\section*{Appendix: Response of an abatement catalyst behind a moving poison wave}

Exhaust from a metal etch carries a fluorocarbon and a trace of boron halide into a bed of alumina. In the model of this appendix the sites that destroy the fluorocarbon also bind the halide, so a wave of poisoned sites moves through the bed and the destruction declines. The penetration $p$ is the fraction of the entering fluorocarbon that leaves undestroyed, and the service life $t_*$ is the age at which $p$ reaches a limit $p_*$. The question is how $t_*$, and $p$ at a fixed age, respond in sign and size when
\begin{enumerate}
\item the halide feed is doubled;
\item the bed is made twice as long;
\item the exhaust is diluted with an equal flow of nitrogen;
\item the rate constant of fluorocarbon destruction is doubled;
\item the rate constant of halide uptake is doubled;
\item the temperature is raised.
\end{enumerate}
Each change is made separately, on a fresh bed, and is held throughout its life. Each is answered first by counting sites and then from the solution of the balance equations.

\subsection*{Model and penetration}

The bed has length $L$, porosity $\varepsilon$ and $n_0$ sites per unit bed volume, counted in moles. An ideal gas crosses it in plug flow, without axial dispersion, at uniform temperature and pressure. Both reactants are dilute, and the superficial velocity $u$ is taken as constant. All sites at a given depth $z$ see the same gas, with no transport resistance around or inside the pellets.

The halide, of concentration $c$ per gas volume, binds irreversibly, one molecule to one site, at the rate $k_p c n$ per bed volume, where $n$ is the density of free sites. It has no other sink. The fluorocarbon, of concentration $y$, is destroyed at the rate $k_f y n$; any co-reactant is held at constant concentration and included in $k_f$. This reaction neither consumes nor blocks sites, and a poisoned site is inactive. At clock time $t'=0$ the bed is fresh and free of halide, and from then on the inlet concentrations $c_0$ and $y_0$ are constant. The results hold under these premises. The balances are
\begin{equation}
\begin{aligned}
\varepsilon\frac{\partial c}{\partial t'}+u\frac{\partial c}{\partial z}&=-k_p c n, &
\frac{\partial n}{\partial t'}&=-k_p c n,\\
\varepsilon\frac{\partial y}{\partial t'}+u\frac{\partial y}{\partial z}&=-k_f y n. &&
\end{aligned}
\label{eq:balances}
\end{equation}

The gas that first carries halide reaches depth $z$ at $t'=\varepsilon z/u$. In terms of the delayed time $\tau=t'-\varepsilon z/u$, the operator $\varepsilon\,\partial/\partial t'+u\,\partial/\partial z$ becomes $u\,\partial/\partial z$ at fixed $\tau$. The age $t$ of the bed is defined as the value of $\tau$ at the outlet, so that it is counted from the end of this gas transit. We set $C=c/c_0$, $a=n/n_0$ and
\begin{equation}
\xi=\frac{k_p n_0 z}{u},\quad
\theta=k_p c_0\tau,\quad
N=\frac{k_p n_0 L}{u},\quad
\mathrm{Da}=\frac{k_f n_0 L}{u},\quad
r=\frac{\mathrm{Da}}{N}=\frac{k_f}{k_p}.
\label{eq:groups}
\end{equation}
Here $N$ is the number of uptake lengths $u/(k_p n_0)$ in the bed, and $\mathrm{Da}$ is the Damk\"ohler number of the fresh bed for the fluorocarbon. For $\theta\ge0$ the balances become
\begin{equation}
\frac{\partial C}{\partial\xi}=-aC,\qquad
\frac{\partial a}{\partial\theta}=-aC,\qquad
\frac{\partial\ln y}{\partial\xi}=-ra,
\label{eq:scaled}
\end{equation}
with $C=1$ at $\xi=0$ and $a=1$ at $\theta=0$.

Let $w=\int_0^\theta C\,d\theta'$ be the halide dose received at a given depth. The second of Eqs.~\eqref{eq:scaled} gives $a=e^{-w}$. Integrating the first over $\theta$ then gives $\partial w/\partial\xi=a-1=e^{-w}-1$, which is the same as $\partial(e^w-1)/\partial\xi=-(e^w-1)$. Since $w=\theta$ at the inlet, $e^w=1+(e^\theta-1)e^{-\xi}$. With $C=\partial w/\partial\theta$,
\begin{equation}
a=\frac{e^\xi}{e^\xi+e^\theta-1},\qquad
C=\frac{e^\theta}{e^\xi+e^\theta-1}.
\label{eq:wave}
\end{equation}
The free-site profile can be written $a=1/[1+e^{-(\xi-\xi_h)}]$ with $\xi_h=\ln(e^\theta-1)$. It is a smooth step of fixed shape, whose length scale is the uptake length and whose midpoint advances at a rate $dz/d\tau$ that tends to $uc_0/n_0$ at large $\theta$. This step is the poison wave.

The halide slip $b$ is the value of $C$ at the outlet, where $\xi=N$ and $\theta=k_p c_0 t$. By Eqs.~\eqref{eq:scaled}, $\ln y$ falls along the bed $r$ times as fast as $\ln C$, so $p=b^{\,r}$:
\begin{equation}
b=\frac{1}{1+e^{-\theta}(e^N-1)},\qquad
p=\left[1+e^{-\theta}(e^N-1)\right]^{-\mathrm{Da}/N}.
\label{eq:p}
\end{equation}
The penetration starts at $e^{-\mathrm{Da}}$ and rises monotonically towards one. The destruction efficiency is $1-p$.

\subsection*{The site count and the service life}

Let $\bar a=N^{-1}\int_0^N a\,d\xi$ be the fraction of all sites that are still free. The third of Eqs.~\eqref{eq:scaled} gives $\ln(1/p)=\mathrm{Da}\,\bar a$: the destruction is fixed by the number of free sites, wherever they lie. The first two give $d(N\bar a)/d\theta=b-1$, and hence
\begin{equation}
\ln\frac1p=\mathrm{Da}\left[1-\frac{t}{t_s}+\frac1N\int_0^\theta b\,d\theta'\right],\qquad
t_s=\frac{N}{k_p c_0}=\frac{n_0L}{uc_0}.
\label{eq:sites}
\end{equation}
The saturation time $t_s$ is the site inventory $n_0L$ divided by the halide supply $uc_0$, both per unit cross-section. The integral credits the bed with the halide that passed without binding.

Write $\Lambda=\ln(1/p_*)$ and $f=\Lambda/\mathrm{Da}$, and suppose that the fresh bed is better than the limit, $0<f<1$. The limit is reached when $\bar a=f$, so a reserve of $fn_0L=\Lambda u/k_f$ sites per unit cross-section has to remain free. The \emph{site count} is the estimate obtained by letting every halide molecule bind, that is, by dropping the integral in Eq.~\eqref{eq:sites}. Its penetration $p_c$, for $t<t_s$, and its life $t_c$ are
\begin{equation}
\ln\frac{1}{p_c}=\mathrm{Da}\left(1-\frac{t}{t_s}\right),\qquad
t_c=t_s(1-f)=\frac{n_0L-\Lambda u/k_f}{uc_0}.
\label{eq:count}
\end{equation}
In words, life is inventory minus reserve, divided by supply. The dropped term is positive, so the count gives lower bounds on $\ln(1/p)$ and on the life.

The life itself follows by setting $p=p_*$ in Eq.~\eqref{eq:p}. With $q=\Lambda/r=fN$, the slip at the end of life is $b_*=e^{-q}$, and
\begin{equation}
t_*=\frac{\theta_*}{k_p c_0},\qquad
\theta_*=\ln\frac{e^N-1}{e^q-1}=N-q+\delta,\qquad
\delta=\ln\frac{1-e^{-N}}{1-e^{-q}}.
\label{eq:life}
\end{equation}
The part $N-q$ reproduces $t_c$. The slip credit $\delta$ is the integral of Eq.~\eqref{eq:sites} taken up to $\theta_*$, and it is positive because $q<N$.

Small changes are described by the sensitivities $S_x=\partial\ln t_*/\partial\ln x$. Define
\begin{equation}
g(x)=x\frac{d}{dx}\ln(e^x-1)=\frac{x}{1-e^{-x}}=x+\frac{x}{e^x-1}.
\label{eq:g}
\end{equation}
For $x>0$, $g$ increases and $g(x)-x$ is positive and decreases, because their reciprocals are $\int_0^1e^{-xs}ds$ and $\int_0^1e^{xs}ds$. Since $N\propto k_pn_0L/u$ and $q\propto k_p/k_f$, differentiation of Eq.~\eqref{eq:life} with respect to $c_0$, $L$, $k_f$ and $k_p$ gives, in that order,
\begin{equation}
S_c=-1,\qquad
S_L=\frac{g(N)}{\theta_*},\qquad
S_f=\frac{g(q)}{\theta_*},\qquad
S_p=\frac{g(N)-g(q)}{\theta_*}-1.
\label{eq:sens}
\end{equation}

\subsection*{Reference bed}

The given conditions are a length of 0.3~m, a superficial velocity of 0.5~m\,s$^{-1}$ at the bed temperature of 950~K, a pressure of 100~kPa, a halide mole fraction of 5~ppm and a limit $p_*=0.01$. The assumed parameters are $n_0=100$~mol\,m$^{-3}$, $k_p=0.1$~m$^3$\,mol$^{-1}$\,s$^{-1}$ and $k_f=0.25$~m$^3$\,mol$^{-1}$\,s$^{-1}$. All numbers below belong to this model bed and are not properties of a real alumina.

The ideal-gas law gives $c_0=63.3$~$\mu$mol\,m$^{-3}$. Then $N=6$, $\mathrm{Da}=15$, $f=0.307$, $q=1.84$ and $t_s=263$~h. The count gives $t_c=182$~h. Equation~\eqref{eq:life} gives $\theta_*=4.33$, of which $\delta=0.170$ is slip credit, and $t_*=190$~h, with a final slip $b_*=0.158$. Penetrations are compared at the age $t_1=120$~h, when the reference bed has $p=261$~ppm, or $\ln(1/p)=8.25$. Below, $\rho$ denotes the life after a change divided by the reference life.

\subsection*{Change 1: twice the halide feed}

\emph{Reasoning.} Doubling $c_0$ doubles the supply and leaves inventory and reserve as they were. The life should halve. The fresh bed performs as before, but $\ln(1/p)$ should fall twice as fast with age, reaching 1.33 at $t_1$.

\emph{Calculation.} None of $N$, $\mathrm{Da}$ and $q$ contains $c_0$, which enters Eq.~\eqref{eq:p} through the product $c_0t$. The whole history is therefore compressed in time by a factor of two, and $\rho=1/2$, for a life of 95.0~h. At $t_1$ the bed is in the state that the reference bed reaches at $2t_1$. Its penetration is 8.38\%, which is 321 times the reference value. The corresponding $\ln(1/p)=2.48$ exceeds the count by the slip term of Eq.~\eqref{eq:sites}, the slip having grown to $b=0.371$ by that age.

\subsection*{Change 2: twice the bed length}

\emph{Reasoning.} The inventory doubles, while supply and reserve stay fixed. The original bed already provides the reserve, so all the added sites can be spent. The life should grow by $t_s$ and thus more than double, with $\rho\approx(2-f)/(1-f)=2.44$. At $t_1$ the added half counts as fresh and should add $\mathrm{Da}$ to $\ln(1/p)$.

\emph{Calculation.} Now $N\to2N$ at fixed $q$ and $r$. Factorising $e^{2N}-1=(e^N-1)(e^N+1)$ in Eq.~\eqref{eq:life} gives
\begin{equation}
\rho=1+\frac{\ln(e^N+1)}{\theta_*}=2.39.
\label{eq:length}
\end{equation}
The gain of 263~h agrees with $t_s$ to within one part in a thousand; the ratio is below the estimate because the starting life $t_*$ exceeds $t_c$. The life more than doubles if $\theta_*<\ln(e^N+1)$. A sufficient condition is $b_*\le1/2$, for then $e^q-1\ge1$ and $\theta_*\le\ln(e^N-1)<N$. The same condition ensures $S_L>1$; here $S_L=1.39$.

At $t_1$, $\ln(1/p)$ rises by 14.91, which is less than $\mathrm{Da}$ because the slip from the first half has poisoned some sites in the second. Since $n_0$ and $L$ enter Eq.~\eqref{eq:p} as a product, doubling the site density has the same effect.

\subsection*{Change 3: dilution with nitrogen}

\emph{Reasoning.} Let the total flow be multiplied by $m$ at fixed molar flows of halide and fluorocarbon and fixed rate constants, so that $u\to mu$ and $c_0\to c_0/m$. The emitted molar flow of fluorocarbon remains proportional to $p$. The halide is more dilute, but its supply $uc_0$ is unchanged, and so is $t_s$. The shorter contact time multiplies the reserve by $m$. The life should therefore fall, for $m=2$ to $\rho\approx(1-2f)/(1-f)=0.557$, and $\ln(1/p)$ should halve.

\emph{Calculation.} At fixed age, $N$, $\mathrm{Da}$ and $\theta$ are all divided by $m$, while $q$ is unchanged. Hence
\begin{equation}
\rho=\frac{m}{\theta_*}\ln\frac{e^{N/m}-1}{e^q-1},\qquad
S_m=1-\frac{g(N)}{\theta_*}=-(S_f+S_p),
\label{eq:dilution}
\end{equation}
where $S_m$ is taken at $m=1$. The last equality expresses that dilution acts on Eq.~\eqref{eq:p} like a division of both rate constants by $m$. For the reference bed $S_m=-0.390$, and $m=2$ gives $\rho=0.591$. The penetration at $t_1$ becomes 1.20\%, or 46 times the reference value. Even the outlet mole fraction of fluorocarbon, which benefits from the twofold dilution, rises by a factor of 23. The life shrinks to zero at $m=1/f=3.26$, where the fresh bed just reaches the limit.

The sign predicted by the count holds for $\theta_*<g(N)$. For $\theta_*>g(N)$ a small dilution lengthens the life: in $\ln(1/p)=\mathrm{Da}\,\bar a$, the sites spared by the greater slip then outweigh the loss in $\mathrm{Da}$. Putting $\theta=g(N)$ in Eq.~\eqref{eq:p} shows that the reference bed would be in this regime for limits looser than $p_*=0.181$.

\subsection*{Change 4: twice the destruction rate constant}

\emph{Reasoning.} The poison wave does not depend on $k_f$, so $\bar a$ is unchanged at every age and $\ln(1/p)$ doubles with $\mathrm{Da}$. Inventory and supply are also unchanged, and the gain in life comes from releasing half of the reserve. The life should grow by $ft_s/2$, giving $\rho\approx(1-f/2)/(1-f)=1.22$.

\emph{Calculation.} Equation~\eqref{eq:p} confirms that $p\to p^2$ at every age. In Eq.~\eqref{eq:life}, $q\to q/2$ at fixed $N$, and $e^q-1=(e^{q/2}-1)(e^{q/2}+1)$ gives
\begin{equation}
\rho=1+\frac{\ln(e^{q/2}+1)}{\theta_*}=1.29.
\label{eq:activity}
\end{equation}
The sensitivity is $S_f=0.506$. The gain exceeds the estimate because the more active bed stays in service until the slip has reached $b_*=0.398$, which raises the slip credit from 0.170 to 0.505. The count would limit the life to $t_s$ however large $k_f$ became. Equation~\eqref{eq:activity} imposes no such ceiling: each further doubling adds more than $\ln2/(k_pc_0)=30.4$~h, at the price of a final slip that approaches one.

\subsection*{Change 5: twice the uptake rate constant}

\emph{Reasoning.} Doubling $k_p$ doubles $\theta$ at a given age, so the sites at the inlet are poisoned twice as fast. It also halves the uptake length and so shields the sites far enough ahead of the wave. Inventory, reserve and supply do not contain $k_p$, and the count predicts no change. The effect has to come from the slip credit. A bed that captures the halide more completely loses more sites, so the life should fall, but not below $t_c$. The loss is thus at most $\delta/\theta_*=3.9$\%.

\emph{Calculation.} Because $g(x)-x$ decreases, $g(N)-g(q)<N-q<\theta_*$. Equation~\eqref{eq:sens} then gives $S_p<0$ for every $0<q<N$; here $S_p=-0.116$. Every limit between $e^{-\mathrm{Da}}$ and one is reached earlier, so $p$ is higher at every age $t>0$. For a doubling, $N\to2N$ and $q\to2q$, the time unit $1/(k_pc_0)$ halves, and
\begin{equation}
\rho=\frac12\left[1+\frac{1}{\theta_*}\ln\frac{e^N+1}{e^q+1}\right]=0.964.
\label{eq:uptake}
\end{equation}
The loss of 3.6\% uses up most of the bound, and the penetration at $t_1$ rises to 284~ppm. As $k_p\to\infty$, $\delta/N\to0$ and $t_*\to t_c$: the site count is the limit of a sharp wave. The response is not symmetric, since halving $k_p$ lengthens the life by 17\%.

The halide slip responds much more strongly than the life. Doubling $k_p$ squares $b_*$, which falls to 0.0251. An alarm that infers the end of life from the outlet halide, and is left at the reference value $b_*=0.158$, would now trip at $p=\sqrt{p_*}=0.10$, because the exponent in $p=b^{\,r}$ has halved.

\subsection*{Change 6: a higher temperature}

Let the temperature rise from $T$ to $T_2$, by 25~K, at fixed pressure and molar flows. We assume that $n_0$ is independent of temperature and that $k_f$ and $k_p$ follow Arrhenius laws with constant prefactors and assumed activation energies $E_f=120$~kJ\,mol$^{-1}$ and $E_p=30$~kJ\,mol$^{-1}$. With $R$ the gas constant, each rate constant is multiplied by $\exp[(E/R)(1/T-1/T_2)]$, which is 1.48 for $k_f$ and 1.10 for $k_p$.

\emph{Reasoning.} Three of the preceding changes act together. The gas expands, with $u\propto T$ and $c_0\propto1/T$, which acts as a dilution by $m=T_2/T$ and shortens the life. Faster uptake also shortens it, and faster destruction lengthens it. The supply and $t_s$ are unchanged. The reserve, proportional to $u/k_f$, falls to a fraction $f_2=0.213$ of the inventory, so the life should grow, with $\rho\approx(1-f_2)/(1-f)=1.14$.

\emph{Calculation.} The chain rule and Eq.~\eqref{eq:dilution} give
\begin{equation}
S_T=S_m+\frac{E_f}{RT}S_f+\frac{E_p}{RT}S_p
=\left(\frac{E_f}{RT}-1\right)S_f+\left(\frac{E_p}{RT}-1\right)S_p.
\label{eq:temperature}
\end{equation}
Expansion contributes $-0.39$, destruction $7.68$ and uptake $-0.44$, for a total $S_T=6.85$. To first order in the temperature step, $\rho=1.18$. Inserting the changed $u$, $c_0$, $k_f$ and $k_p$ in Eq.~\eqref{eq:life} gives $\rho=1.15$ for the finite step. By Eq.~\eqref{eq:temperature}, slight heating lengthens the life if $E_f>RT-(E_p-RT)S_p/S_f$, a threshold of 13.0~kJ\,mol$^{-1}$ for this bed, and shortens it if $E_f$ lies below that threshold.

\subsection*{Comparison of the responses}

In the table, the columns marked ``count'' follow from Eq.~\eqref{eq:count}, and the others from Eqs.~\eqref{eq:p} and \eqref{eq:life}. Each life ratio is taken against the reference life of the same method.

\begin{center}
\begin{tabular}{lcccccc}
\hline
 & \multicolumn{2}{c}{Life ratio $\rho$} & $t_*$ (h) & \multicolumn{2}{c}{$\ln(1/p)$ at $t_1$} & $b_*$\\
Change & count & full & & count & full & \\
\hline
None & 1 & 1 & 190 & 8.16 & 8.25 & 0.158\\
$c_0$ doubled & $1/2$ & $1/2$ & 95 & 1.33 & 2.48 & 0.158\\
$L$ doubled & 2.44 & 2.39 & 453 & 23.16 & 23.16 & 0.158\\
Dilution, $m=2$ & 0.557 & 0.591 & 112 & 4.08 & 4.42 & 0.158\\
$k_f$ doubled & 1.22 & 1.29 & 245 & 16.33 & 16.50 & 0.398\\
$k_p$ doubled & 1 & 0.964 & 183 & 8.16 & 8.17 & 0.0251\\
$T$ raised by 25 K & 1.14 & 1.15 & 219 & 11.74 & 11.84 & 0.253\\
\hline
\end{tabular}
\end{center}

For all six changes the count gives the life ratio to within one tenth of its value. The fresh-bed penetration $e^{-\mathrm{Da}}$ does not determine the response. Changes 1 and 5 both leave it unaltered, yet one halves the life and the other shortens it by 3.6\%. Changes 2 and 4 both square it, yet they lengthen the life by 139\% and 29\%. The order of these last two holds for every model bed that is better than the limit when fresh: $N>q$ and the increase of $g$ imply $S_L>S_f$, so a given fractional increase in the number of sites yields more life than the same fractional increase in the activity of each site.

How does each change alter the path by which the bed reaches its limit? The figure shows $\ln(1/p)$ from Eq.~\eqref{eq:p} against age for the cases in the table, each life ending where its curve crosses $\Lambda=4.61$; change 5 is omitted because its curve stays close to the reference one throughout the life. Changes 2 and 4 both start from $2\,\mathrm{Da}=30$, but the longer bed loses $\ln(1/p)$ at nearly the reference rate, whereas the more active bed loses it twice as fast and reaches the limit at 245~h instead of 453~h.

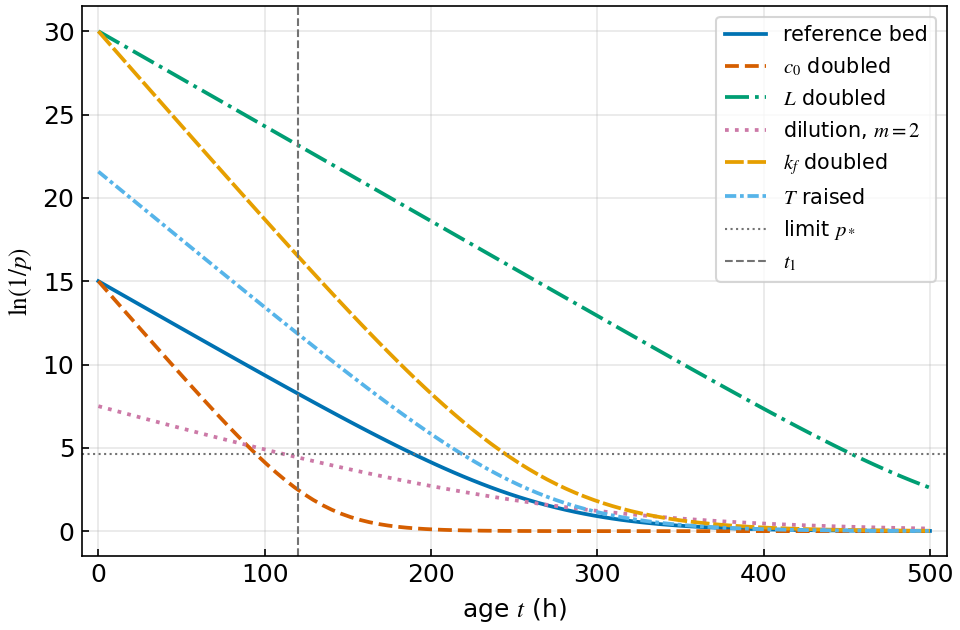

